Dear colleague,

The ratio of the two peak sheath voltages in your magnetically asymmetric O₂ sputtering discharge is, under the premises below, a product of four factors. A model with three ion densities shows all four in closed form. I will derive the general statement, solve the model, and compare the two.

**Premises and general statement**

The index p denotes the powered target and g the grounded electrode. I assume the following.

- Each sheath is planar, electrostatic and laterally uniform over its area $A$. The electrodes are conductors without an insulating film.
- The positive ions are singly charged. Their density $n_i(x)>0$ is constant in time, with $x$ measured from the electrode into the plasma.
- The sheath is depleted: it contains no electrons up to a sharp edge $x=w(t)$, beyond which the plasma is neutral and the field vanishes. Negative ions stay outside the region swept by this edge.
- The bulk carries no voltage, and a blocking capacitor holds a constant self-bias $\eta$.

With $e$ the elementary charge and $\epsilon_0$ the vacuum permittivity, the field in a sheath is $E(x)=-(e/\epsilon_0)\int_x^w n_i\,dx'$. Integrating once more and exchanging the order of integration gives the potential $U$ of the plasma relative to the electrode. The sheath charge $q$ and this voltage are

$$q=eA\int_0^w n_i\,dx,\qquad U=\frac{e}{\epsilon_0}\int_0^w x\,n_i\,dx. \tag{1}$$

Hence $dU/dq=w/(\epsilon_0A)$, and the voltage rises with the charge. For sheath $j$, with greatest width $s_j$, define the mean density and the profile integral

$$n_j=\frac1{s_j}\int_0^{s_j}n_i\,dx,\qquad I_j=2\int_0^1\xi\,\frac{n_i(\xi s_j)}{n_j}\,d\xi .$$

A uniform profile has $I_j=1$. The maximum charge is $Q_j=eA_jn_js_j$, and the maximum voltage is $\hat U_j=en_js_j^2I_j/(2\epsilon_0)$. Eliminating the width gives

$$\hat U_j=\frac{Q_j^2I_j}{2e\epsilon_0A_j^2n_j}. \tag{2}$$

The symmetry parameter, defined as $\varepsilon=\hat U_g/\hat U_p$, is therefore

$$\varepsilon=\left(\frac{A_p}{A_g}\right)^2\frac{n_p}{n_g}\left(\frac{Q_g}{Q_p}\right)^2\frac{I_g}{I_p}. \tag{3}$$

**The smallest model**

Two uniform sheaths have $I_g/I_p=1$, so a model built from uniform layers needs at least three layers to show the last factor. I give the grounded sheath one layer, of assumed density $n_g$. The target gets two, with assumed density $rN$ for $x<d$ and $N$ for $x>d$, where $0<r<1$. I represent the magnet by an assumed increase of $N$ at fixed $n_g$, $r$ and $d$.

The total charge $q_p+q_g=Q_0$ is taken to be constant. If both sheaths collapsed fully once per period, both maximum charges would equal $Q_0$. To show the charge factor, I let the target sheath collapse fully while the grounded sheath retains an assumed fraction $f<1$ of $Q_0$ at its minimum. Then

$$Q_g=Q_0,\qquad Q_p=(1-f)\,Q_0 .$$

Write $s=s_p$ and $a=(1-r)d$, and take $s>d$, so that the edge crosses the density step. Equation (1) gives $Q_p=eA_pN(s-a)$. For the uniform grounded sheath it gives $U_g=q_g^2/(2e\epsilon_0A_g^2n_g)$. The peak voltages are thus

$$\hat U_p=\frac{eN}{2\epsilon_0}\,(s^2-ad),\qquad \hat U_g=\frac{eN}{2\epsilon_0}\,K\,(s-a)^2, \tag{4}$$

with

$$K=\left(\frac{A_p}{A_g}\right)^2\frac{N}{n_g}\,\frac{1}{(1-f)^2}.$$

Their ratio is

$$\varepsilon=K\,\frac{(s-a)^2}{s^2-ad}. \tag{5}$$

The drive fixes $s$. Let the generator supply $V(t)$, with maximum $V_+$, minimum $V_-$ and $V_{pp}=V_+-V_-$. The target potential relative to ground is $V+\eta=U_g-U_p$. The right side falls monotonically as charge moves from the grounded sheath to the target sheath, so the extremes of voltage and charge coincide:

$$V_++\eta=\hat U_g,\qquad V_-+\eta=f^2\hat U_g-\hat U_p. \tag{6}$$

Subtract these, and set $\kappa=(1-f^2)K$ and $L^2=2\epsilon_0V_{pp}/(eN)$. The result is the quadratic

$$L^2=s^2-ad+\kappa\,(s-a)^2 .$$

Its right side increases with $s$ for $s>d$. A solution in that range exists when $L^2>rd^2(1+\kappa r)$, and it is the larger root,

$$s=\frac{\kappa a+\sqrt{(1+\kappa)(L^2+ad)-\kappa a^2}}{1+\kappa}. \tag{7}$$

Equations (4) to (7) solve the model.

**Comparison with the general statement**

The definitions of mean density and profile integral, applied to the three layers, give

$$n_p=N\,\frac{s-a}{s},\qquad I_p=\frac{s^2-ad}{s\,(s-a)},\qquad I_g=1 .$$

Insert these and $Q_g/Q_p=1/(1-f)$ into (3):

$$\varepsilon=\left(\frac{A_p}{A_g}\right)^2\cdot\frac{N(s-a)}{n_g\,s}\cdot\frac{1}{(1-f)^2}\cdot\frac{s\,(s-a)}{s^2-ad}.$$

This is (5), factor for factor. The profile integral exceeds one, since $I_p-1=a(s-d)/[s(s-a)]$. The step places more of the charge far from the target, where the weight $x$ in (1) makes it contribute more voltage.

The model also shows that the factors in (3) depend on the drive, because $n_p$ and $I_p$ are averages over the width that the sheath reaches. From (5),

$$\frac{d\ln\varepsilon}{ds}=\frac{2a\,(s-d)}{(s-a)(s^2-ad)}>0 .$$

At fixed ion profiles, $\varepsilon$ therefore rises with $V_{pp}$, from $rK$ at $s=d$ towards $K$ for large $s$. By (7), two waveforms with the same $V_{pp}$ have the same $\varepsilon$, whatever their frequencies.

**Self-bias with one and two frequencies**

Eliminating the peak voltages from (6) with $\hat U_g=\varepsilon\hat U_p$ gives

$$\eta=-\frac{(1-f^2\varepsilon)\,V_++\varepsilon V_-}{1+(1-f^2)\,\varepsilon}. \tag{8}$$

For a sinusoid $V_-=-V_+$, and the bias changes from negative to positive at $\varepsilon=1/(1+f^2)$.

Now take $V=\pm V_0(\cos\omega t+\cos2\omega t)$. The bracket equals $2(\cos\omega t+\tfrac14)^2-\tfrac98$, so it ranges from $-9/8$ to $2$. The upper sign ("peaks") has $V_+=2V_0$, and the lower sign ("valleys") has $V_+=9V_0/8$. Both have $V_{pp}=25V_0/8$, hence the same $\varepsilon$ and $\hat U_g$. By (6), switching from peaks to valleys raises the bias by $7V_0/8$, for any $N$ that satisfies the condition for (7).

**Numbers**

I assume $A_p$ = 100 cm², $A_g$ = 200 cm², $n_g$ = 2 × 10¹⁵ m⁻³, $d$ = 1 mm, $r$ = 0.5 and $f$ = 0.1, with three assumed values of $N/n_g$. The results belong to this model. The drive has $V_0$ = 100 V, so $V_{pp}$ = 312.5 V, and the sinusoid is given the same $V_{pp}$. All three cases satisfy $s>d$. They share the area factor 0.25 and the charge factor 1.23.

| Quantity | $N/n_g$ = 1 | $N/n_g$ = 3 | $N/n_g$ = 9 |
|---|---|---|---|
| $s$ from (7), mm | 3.80 | 2.03 | 1.14 |
| $\hat U_p$ from (4), V | 252.3 | 196.2 | 129.8 |
| $\hat U_g$ from (4), V | 60.8 | 117.4 | 184.6 |
| $\varepsilon=\hat U_g/\hat U_p$ | 0.241 | 0.598 | 1.42 |
| Density factor $n_p/n_g$ | 0.868 | 2.26 | 5.05 |
| Profile factor $I_g/I_p$ | 0.900 | 0.858 | 0.913 |
| Product (3) | 0.241 | 0.598 | 1.42 |
| $\eta$, sinusoid, V | -95.4 | -38.8 | 28.3 |
| $\eta$, peaks, V | -139.2 | -82.6 | -15.4 |
| $\eta$, valleys, V | -51.7 | 4.9 | 72.1 |

In the last column the density factor outweighs the area factor: $\varepsilon$ exceeds one, and the sinusoidal bias is positive although the target is the smaller electrode. Raising $N$ by a factor of 9.0 raises $\varepsilon$ by the smaller factor 5.9, because the sheath contracts towards the dilute inner layer. In the middle column, switching from peaks to valleys reverses the sign of the bias at unchanged $\varepsilon$.

The full ratio (5) is compared in the figure with the product (3) without its profile factor and with the limits $K$ and $rK$, as $N/n_g$ varies at $V_{pp}$ = 312.5 V and the other assumed values stay fixed. As $N$ rises and the sheath contracts, $\varepsilon$ falls further below $K$ and approaches $rK$, which it reaches at $s=d$. Omitting the profile factor overestimates $\varepsilon$, by a factor of 1.17 at $N/n_g$ = 3, but this error vanishes at $s=d$, where the sheath covers only the uniform inner layer.

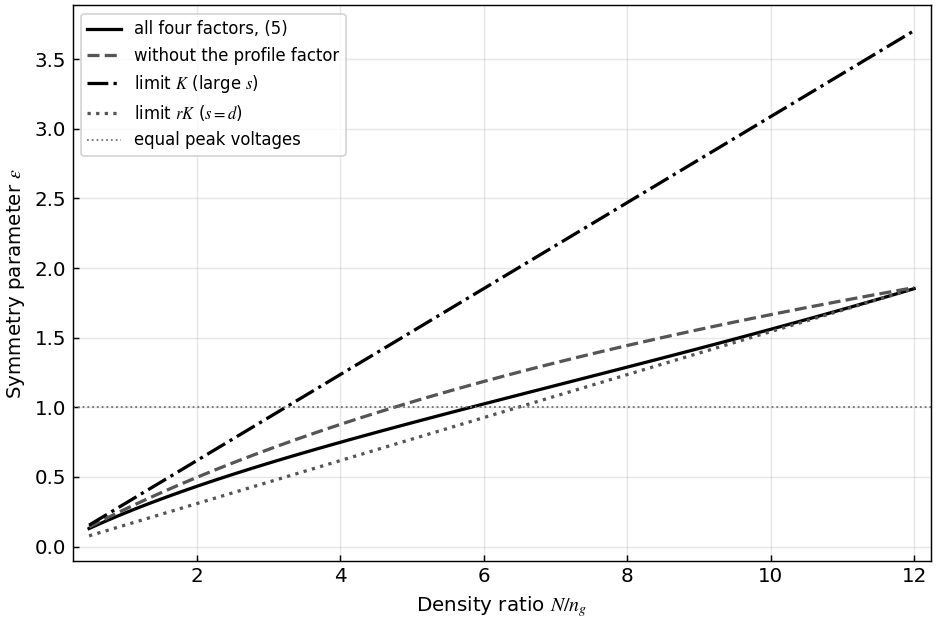

To obtain $\varepsilon$ from your voltage readings within this model, divide the two equations (6):

$$\frac1\varepsilon=f^2-\frac{V_-+\eta}{V_++\eta}.$$

If you evaluated this with $f=0$, you would obtain $\varepsilon/(1-f^2\varepsilon)$, which is 1.443 in place of 1.422 for the last column. With $f$ and the areas known, the readings determine the combination $(n_p/n_g)(I_g/I_p)$ in (3). To extract the ratio of mean ion densities from it, you also need the ratio of the profile integrals.